## Appendix: Transport mode and surface energy from the fastest ripple on tensile Si

### Readings and question

Two tensile Si(001) films are coherent with relaxed buffers, film 1 with Si$_{0.7}$Ge$_{0.3}$ and film 2 with Si$_{0.8}$Ge$_{0.2}$. Both are held at 800 °C in the same gas mixture. For ripples with wavevector along [100], the Fourier amplitudes of the surface height are recorded at the start and end of an interval $\Delta t$. Their ratio is the amplification $G(k)$. The table lists the wavelength $\lambda_m$ at which $G$ is greatest, and $G$ at that wavelength. The readings are made up for this exercise and rounded as data are; the ± entries are independent standard errors, and $\Delta t$ is taken as free of error.

| Reading | Film 1 | Film 2 |
|---|---|---|
| in-plane strain $\varepsilon$ (%) | 1.15 ± 0.01 | 0.77 ± 0.01 |
| $\lambda_m$ (nm) | 190 ± 4 | 430 ± 10 |
| $\Delta t$ (s) | 60 | 1800 |
| $G(\lambda_m)$ | 3.3 ± 0.1 | 4.5 ± 0.1 |

Matter moves either by surface diffusion or by exchange with the vapour. Which mode fits the readings, and what are the surface energy $\gamma$ and the kinetic coefficient, with their errors?

### Premises

The surface is $z=h(x,t)$, with the solid below it, $x$ along [100] and slopes small enough for linear theory. The surface energy $\gamma$ is isotropic and independent of strain and film thickness; surface stress is left out. Film and buffer share the elastic constants of Si, $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated), which the model also uses at the film temperature. The two films have the same $\gamma$ and the same kinetic coefficients, and one transport mode acts in both.

### Elastic driving force

A flat film has zero normal stress, so its in-plane stress is

$$\sigma_0=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

On a rippled surface, zero traction requires, to first order, the additional stresses $\sigma_{xz}=\sigma_0\,\partial h/\partial x$ and $\sigma_{zz}=0$ at $z=0$. The additional strain has no component along $y$. Inverting the stiffness under this condition gives $\epsilon_{xx}=\beta_{11}\sigma_{xx}+\beta_{13}\sigma_{zz}$, the same relation with $x$ and $z$ exchanged, and the engineering shear strain $\beta_{55}\sigma_{xz}$, where

$$\beta_{11}=\frac{C_{11}}{C_{11}^2-C_{12}^2},\qquad \beta_{13}=-\frac{C_{12}}{C_{11}^2-C_{12}^2},\qquad \beta_{55}=\frac1{C_{44}} .$$

Let $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$. These stresses satisfy equilibrium. Compatibility of the strains for $\phi\propto e^{qkz}\cos kx$ requires

$$q^4-Pq^2+1=0,\qquad P=\frac{2\beta_{13}+\beta_{55}}{\beta_{11}} .$$

The two roots with positive real part decay into the solid. They obey $q_1q_2=1$ and $q_1^2+q_2^2=P$, so their sum is $Q=\sqrt{P+2}$. For $h=a\cos kx$ the solution that meets the surface conditions is

$$\phi=-\frac{\sigma_0a}{k}\,\frac{e^{q_1kz}-e^{q_2kz}}{q_1-q_2}\,\cos kx .$$

Its surface stress is $\sigma_{xx}=-Q\sigma_0kh$. The tensile stress is therefore lowered at crests and raised in troughs.

The first-order change of elastic energy density at the surface is $\sigma_0\epsilon_{xx}=-Q\beta_{11}\sigma_0^2kh$. Adding the capillary term $-\gamma\,\partial_x^2h=\gamma k^2h$ gives the change in chemical potential per atom, with $\Omega$ the atomic volume:

$$\delta\mu=\Omega\gamma k(k-k_c)h,\qquad k_c=\frac{Y\varepsilon^2}{\gamma},\qquad Y=Q\beta_{11}M^2 .$$

The compiled constants give $Q=$ 1.73, $M=$ 180 GPa and $Y=$ 399 GPa. Since $k_c$ contains $\varepsilon^2$, the sign of the strain does not affect it. For ripples longer than $\lambda_c=2\pi/k_c$ the chemical potential is lower at crests than in troughs, and they grow.

### Growth rates of the two modes

Let $V$ be the uniform mean growth velocity. It moves the mean surface and drops out of the equation for the ripple.

**Surface diffusion.** Let $D$ be the diffusivity and $n$ the areal density of mobile atoms. Their flux is $-(Dn/k_BT)\,\partial_x\mu$, and conservation of matter gives

$$\partial_th=V+\frac{Dn\Omega}{k_BT}\,\partial_x^2\mu .$$

A ripple then grows as $e^{st}$ with

$$s=Bk^3(k_c-k),\qquad B=\frac{Dn\Omega^2\gamma}{k_BT} .$$

Setting $ds/dk=Bk^2(3k_c-4k)$ to zero gives $k_m=3k_c/4$, hence

$$\lambda_m=\frac43\lambda_c,\qquad s_m=\frac{27}{256}Bk_c^4=\frac13Bk_m^4 .$$

**Exchange with the vapour.** Let the local growth velocity be $V-K\,\delta\mu$, with a constant $K$. Then

$$s=Ak(k_c-k),\qquad A=K\Omega\gamma,$$

and the maximum lies at $k_m=k_c/2$:

$$\lambda_m=2\lambda_c,\qquad s_m=\frac14Ak_c^2=Ak_m^2 .$$

At fixed $\gamma$ and kinetic coefficients, both modes give $\lambda_m\propto\varepsilon^{-2}$. The rate distinguishes them: $s_m\propto\varepsilon^8$ for diffusion and $s_m\propto\varepsilon^4$ for exchange.

### Identifying the mode

Since $G=e^{s\Delta t}$, the greatest amplification marks the greatest rate, and $s_m=\ln G/\Delta t$. The readings give 0.0199 s$^{-1}$ for film 1 and 8.36 × 10⁻⁴ s$^{-1}$ for film 2. Two exponents follow:

$$p=\frac{\ln(s_1/s_2)}{\ln(\varepsilon_1/\varepsilon_2)},\qquad r=\frac{\ln(s_1/s_2)}{\ln(\lambda_2/\lambda_1)} .$$

Here the indexes number the films, and $s$ and $\lambda$ denote values at the maximum. Diffusion requires $p=8$ and $r=4$; exchange requires $p=4$ and $r=2$. The exponent $r$ needs neither strain nor elastic constants.

Write $u_X$ for the relative standard error of a quantity $X$, with errors carried to first order. From $s=\ln G/\Delta t$,

$$u_s=\frac{\delta G}{G\ln G} .$$

Differentiating $p$, with $L=\ln(\varepsilon_1/\varepsilon_2)$, gives

$$\delta p=\frac{\delta\ln s_1-\delta\ln s_2-p\,(\delta\ln\varepsilon_1-\delta\ln\varepsilon_2)}{L} .$$

The readings are independent, so the squares add:

$$\sigma_p^2=\frac{u_{s1}^2+u_{s2}^2+p^2(u_{\varepsilon1}^2+u_{\varepsilon2}^2)}{L^2} .$$

The same steps give $\sigma_r$, with $r$ in place of $p$, $\lambda$ in place of $\varepsilon$ and $\ln(\lambda_2/\lambda_1)$ in place of $L$. The results are

- $p=$ 7.90 ± 0.32
- $r=$ 3.88 ± 0.15

Each exponent lies within one standard error of the diffusion value. The exchange values are 12 and 12 standard errors away. The two exponents share the measured rates and are not independent tests, but both select surface diffusion.

The film 2 reading falls close to the line for surface diffusion and a factor of 4.6 below the line for exchange. Plotted is the greatest growth rate $s_m$ against the wavelength $\lambda_m$ at which it occurs; along each line the kinetic coefficient, $B$ or $A$, is held at the value that reproduces the film 1 reading.

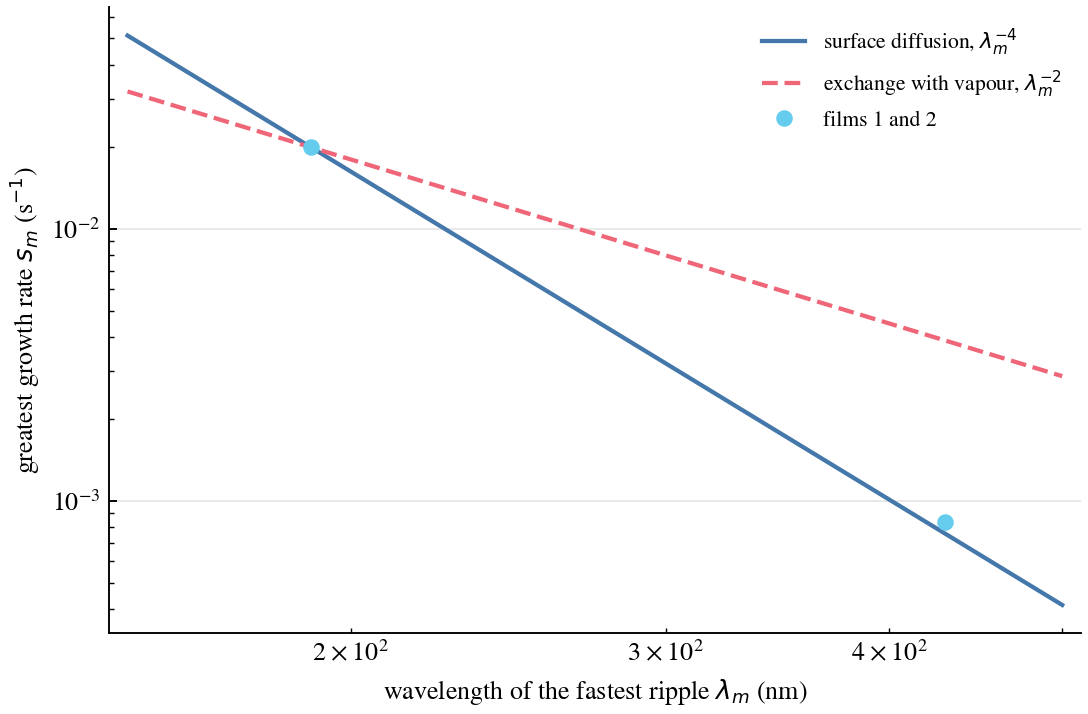

The wavelengths test the common premise. Their exponent $\ln(\lambda_2/\lambda_1)/L$ is 2.04 ± 0.11, which agrees within one standard error with the value 2 required by both modes. It cannot tell the modes apart.

### Surface energy and kinetic coefficient

For surface diffusion, $k_c=4k_m/3=8\pi/(3\lambda_m)$. Inverting the expressions for $k_c$ and $s_m$ yields

$$\gamma=\frac{3Y\varepsilon^2\lambda_m}{8\pi},\qquad B=\frac{3s_m\lambda_m^4}{(2\pi)^4} .$$

Taking logarithms and differentiating at fixed $Y$ gives

$$\delta\ln\gamma=2\,\delta\ln\varepsilon+\delta\ln\lambda_m,\qquad \delta\ln B=\delta\ln s_m+4\,\delta\ln\lambda_m,$$

and therefore

$$u_\gamma^2=4u_\varepsilon^2+u_\lambda^2,\qquad u_B^2=u_s^2+16u_\lambda^2,\qquad \mathrm{cov}(\ln\gamma,\ln B)=4u_\lambda^2 .$$

| Inferred quantity | Film 1 | Film 2 |
|---|---|---|
| $\gamma$ (J/m$^2$) | 1.20 ± 0.033 | 1.21 ± 0.042 |
| $B$ (nm$^4$/s) | 4.99 × 10⁴ ± 4400 | 5.50 × 10⁴ ± 5200 |

For each quantity, the logarithms from the two films differ by less than their combined standard error, in accord with the premise of common parameters. With weights $1/u^2$, the variance of the mean logarithm is $1/(u_1^{-2}+u_2^{-2})$. This gives

- $\gamma=$ 1.20 J/m$^2$, with a relative standard error of 2.1 %
- $B=$ 5.22 × 10⁴ nm$^4$/s, with a relative standard error of 6.4 %

These are parameters of the model inferred from the made-up readings. A relative error common to all elastic constants passes into $Y$, and from there into $\gamma$, at its full size: $Q$ depends on ratios of the constants, while $\beta_{11}M^2$ is proportional to their common scale. It does not enter $B$, $p$ or $r$.

The choice of mode matters for $\gamma$. Exchange would give $k_c=4\pi/\lambda_m$ and $\gamma=Y\varepsilon^2\lambda_m/(4\pi)$, which is two thirds of the diffusion result from the same wavelength. Its coefficient $A=s_m\lambda_m^2/(2\pi)^2$ would be 18.2 nm$^2$/s for film 1 and 3.91 nm$^2$/s for film 2, in conflict with the premise of one common coefficient.

### Prediction at another strain

The covariance is needed when $\gamma$ and $B$ are used together. Consider a third film with strain $\varepsilon_3=$ 0.96 %, taken as free of error, and parameters inferred from film 1 alone. Since $s_3\propto B\gamma^{-4}\varepsilon_3^8$,

$$u_{s3}^2=u_B^2+16u_\gamma^2-8\,\mathrm{cov}(\ln\gamma,\ln B)=u_{s1}^2+64u_{\varepsilon1}^2 .$$

The wavelength error cancels, in accord with the direct scaling

$$s_3=s_1\left(\frac{\varepsilon_3}{\varepsilon_1}\right)^8,\qquad \lambda_3=\lambda_1\left(\frac{\varepsilon_1}{\varepsilon_3}\right)^2 .$$

The predicted rate is 0.00469 s$^{-1}$ with a relative error of 7.4 %. Dropping the covariance would give 14 %. The predicted wavelength is 273 nm, with relative error $\sqrt{u_{\lambda1}^2+4u_{\varepsilon1}^2}$, or 2.7 %. The factor 8 by which the strain error enters the predicted rate is the strain exponent of the diffusion mode; for exchange it would be 4.